\section{Wafer thickness in the chuck-flatness distortion formula}

A chuck that is not flat bends the wafer clamped to it, and the bending moves the exposed surface sideways. For a wafer of thickness $t$ on a chuck of height $w(x,y)$, the thin-plate formula for the in-plane displacement of the top surface is
\begin{equation}
\mathbf{u}_{\rm top}=-\frac{t}{2}\,\nabla w .
\label{eq:thin}
\end{equation}
A chuck wave $w=A\cos kx$ with $k=2\pi/L$ then gives the peak distortion
\begin{equation}
u_0=\frac{t}{2}\,kA=\frac{\pi tA}{L}.
\label{eq:peak}
\end{equation}
This tutorial examines one assumption behind the formula: that lines normal to the midplane stay straight, normal and of fixed length. Dropping it gives a correction of relative order $(t/L)^2$.

\subsection{Where the assumption enters}

Let $z$ point up from the wafer's lower face, so that $0\le z\le t$. If every depth has the same height change $w$, and if the shear strain $\partial u_x/\partial z+\partial u_z/\partial x$ vanishes, then $\partial u_x/\partial z=-\partial w/\partial x$. With an unstretched midplane at $z=t/2$, integration gives
\begin{equation}
u_x(z)=-\left(z-\frac{t}{2}\right)\frac{\partial w}{\partial x},
\end{equation}
and $z=t$ yields (\ref{eq:thin}). The assumption has been used twice: the shear strain was set to zero, and the height change of the lower face was assigned to all depths. Both steps are now replaced by elasticity.

\subsection{The elastic problem}

The other premises are these:
\begin{itemize}
\item Slopes and strains are small, and the wafer is linearly elastic, initially flat and of uniform thickness.
\item The pin tips are represented by the smooth surface $w=A\cos kx$. The lower face follows it without friction.
\item The wave extends far in $x$, and nothing varies along $y$.
\item The sapphire $c$ axis is along $z$. The model assumes the elastic constant $C_{14}=0$, which makes the wafer elastically isotropic in its plane.
\end{itemize}
A uniform clamping pressure adds a strain independent of $x$. By linearity it leaves the sinusoidal amplitudes unchanged, so it is omitted until the contact check.

Define $\zeta=z/t$ and $\varepsilon=kt$, and write
\begin{equation}
u_x=A\,U(\zeta)\sin kx,\qquad u_z=A\,W(\zeta)\cos kx,
\end{equation}
\begin{equation}
\sigma_{xz}=\frac{C_{44}A}{t}\,S(\zeta)\sin kx,\qquad
\sigma_{zz}=\frac{C_{44}A}{t}\,Q(\zeta)\cos kx .
\end{equation}
Two ratios of elastic constants govern the correction:
\begin{equation}
r=\frac{C_{13}}{C_{33}},\qquad
m=\frac{C_{11}-C_{13}^2/C_{33}}{C_{44}} .
\end{equation}
Hooke's law for $\sigma_{xz}$ and $\sigma_{zz}$ gives, with a prime for $d/d\zeta$,
\begin{equation}
U'=\varepsilon W+S,\qquad
W'=-r\varepsilon U+\frac{C_{44}}{C_{33}}\,Q .
\label{eq:hooke}
\end{equation}
Eliminating $W'$ from $\sigma_{xx}$ leaves its amplitude as $(C_{44}A/t)(m\varepsilon U+rQ)$. Force balance along $x$ and $z$ is therefore
\begin{equation}
S'=\varepsilon\,(m\varepsilon U+rQ),\qquad Q'=-\varepsilon S .
\label{eq:balance}
\end{equation}
The lower face follows the chuck without shear traction, and the top face is free:
\begin{equation}
W(0)=1,\qquad S(0)=S(1)=0,\qquad Q(1)=0 .
\end{equation}
Integrating the first balance equation through the thickness gives a condition that fixes the additive constant left in $U$ when $U'$ is integrated:
\begin{equation}
\int_0^1(m\varepsilon U+rQ)\,d\zeta=0 .
\label{eq:force}
\end{equation}
It says that the wave produces no net force along $x$ on a cross-section normal to $x$.

\subsection{The first correction}

For small $\varepsilon$, expand
\begin{equation}
U=\varepsilon U_1+\varepsilon^3U_3+\dots,\qquad W=1+\varepsilon^2W_2+\dots,
\end{equation}
\begin{equation}
S=\varepsilon^3S_3+\dots,\qquad Q=\varepsilon^4Q_4+\dots
\end{equation}
At lowest order $U_1'=1$, and (\ref{eq:force}) requires $\int_0^1U_1\,d\zeta=0$. Hence
\begin{equation}
U_1=\zeta-\frac12 .
\end{equation}
The midplane is unstretched at this order, and $U_1(1)=1/2$ reproduces (\ref{eq:peak}).

This bending solution now drives the terms that the thin-plate argument left out. From (\ref{eq:hooke}), (\ref{eq:balance}) and the face conditions,
\begin{equation}
W_2=\frac r2\,\zeta(1-\zeta),\qquad
S_3=-\frac m2\,\zeta(1-\zeta),
\end{equation}
\begin{equation}
Q_4=m\left(\frac{\zeta^2}{4}-\frac{\zeta^3}{6}-\frac1{12}\right).
\end{equation}
The next displacement term obeys $U_3'=W_2+S_3$, so
\begin{equation}
U_3=(r-m)\left(\frac{\zeta^2}{4}-\frac{\zeta^3}{6}\right)+d .
\end{equation}
At this order (\ref{eq:force}) reads $\int_0^1(mU_3+rQ_4)\,d\zeta=0$. The two integrals give
\begin{equation}
m\left(\frac{r-m}{24}+d\right)-\frac{rm}{24}=0,
\qquad\mbox{so}\qquad d=\frac{m}{24}.
\end{equation}
At the top face $U_3(1)=r/12-m/24$, and the corrected peak distortion is
\begin{equation}
u_{\rm top}=\frac{\pi tA}{L}
\left[1-\beta\left(\frac{2\pi t}{L}\right)^2+\dots\right],
\qquad \beta=\frac{m-2r}{12}.
\label{eq:result}
\end{equation}
The term in $m$ lowers the distortion because shear lets the normals lag behind the surface slope. The terms in $r$ act the other way. They come from the change of height through the thickness and from the contribution of $\sigma_{zz}$ to $\sigma_{xx}$.

The displacement in (\ref{eq:result}) is measured in the fixed frame of the chuck. This matters at the new order, because $U_3(1/2)=r/24$: the midplane itself now moves.

For an elastically isotropic wafer, $m-2r=2$ and $\beta=1/6$, whatever its Poisson ratio. For any chuck shape made of a finite sum of long plane waves, superposition turns (\ref{eq:result}) into
\begin{equation}
\mathbf{u}_{\rm top}\simeq-\frac t2\,\nabla\left(w+\beta t^2\nabla^2w\right).
\end{equation}

\subsection{Size for a sapphire wafer on a pin chuck}

Take $t=0.65$ mm, $L=10$ mm and $A=40$ nm. The compiled elastic constants of corundum are $C_{11}=497.4$ GPa (Liu 2023), and $C_{13}=116$ GPa, $C_{33}=500.9$ GPa and $C_{44}=146.8$ GPa (Oses 2018). With the assumed $C_{14}=0$, the model has $r=0.232$, $m=3.21$ and $\beta=0.229$. The expansion parameter is $\varepsilon=0.408$.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (nm)\\
\hline
Thin-plate peak distortion, $\pi tA/L$ & 8.17\\
Reduction by the first correction & 0.311\\
Corrected peak distortion & 7.86\\
Solution of (\ref{eq:hooke}) and (\ref{eq:balance}) without expansion & 7.86
\end{tabular}
\end{center}

The first correction lowers the distortion by 3.81 \%. The unexpanded solution differs from the corrected value by less than a fifth of that correction.

These numbers require the wafer to stay on the chuck. Since $Q_4(0)=-m/12$, the wave modulates the contact pressure, averaged over the pins, with the leading amplitude
\begin{equation}
P=\left(C_{11}-\frac{C_{13}^2}{C_{33}}\right)\frac{t^3k^4A}{12}.
\end{equation}
Here $P=67.1$ kPa. An assumed uniform clamping pressure of 80 kPa exceeds it, so the total contact pressure remains compressive even in the troughs.

\subsection{Using the correction in a flatness budget}

Setting the relative correction in (\ref{eq:result}) equal to a tolerance $\delta$ gives the period
\begin{equation}
L_\delta=2\pi t\sqrt{\frac{\beta}{\delta}} .
\end{equation}
For $\delta=1$ \%, the model wafer has $L_\delta=19.5$ mm. At longer periods the first correction is below the tolerance. At shorter periods it exceeds the tolerance, and the chuck map should be converted to distortion with the factor in (\ref{eq:result}), provided that $\varepsilon$ stays small and the contact condition holds.

Setting the relative correction equal to $\delta$ picks out the crossing at $L_\delta$ in the figure, which shows the reduction of the peak distortion relative to the thin-plate value against the chuck period, for the model sapphire wafer with $t=0.65$ mm and a tolerance of 1 \%. The first correction and the solution without expansion nearly coincide over the periods shown, and both fall as the period grows.

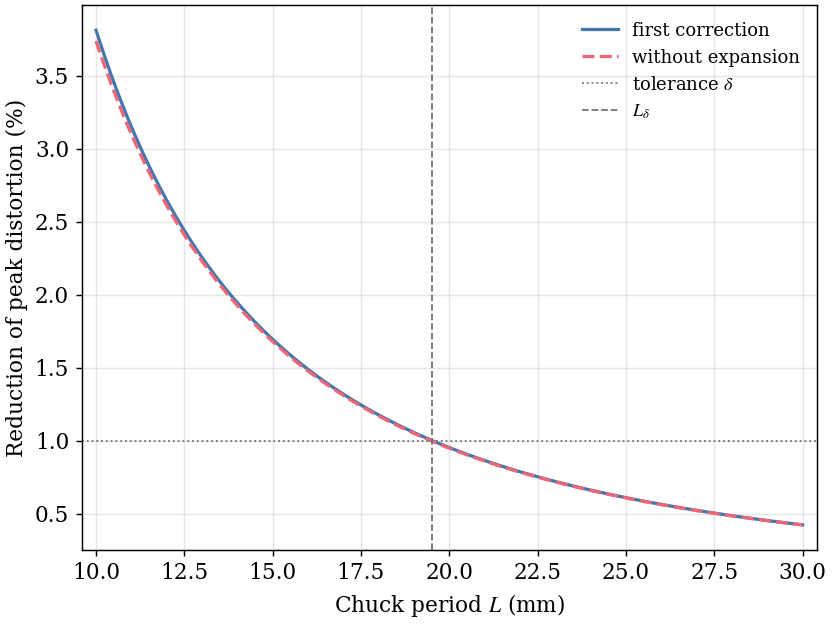

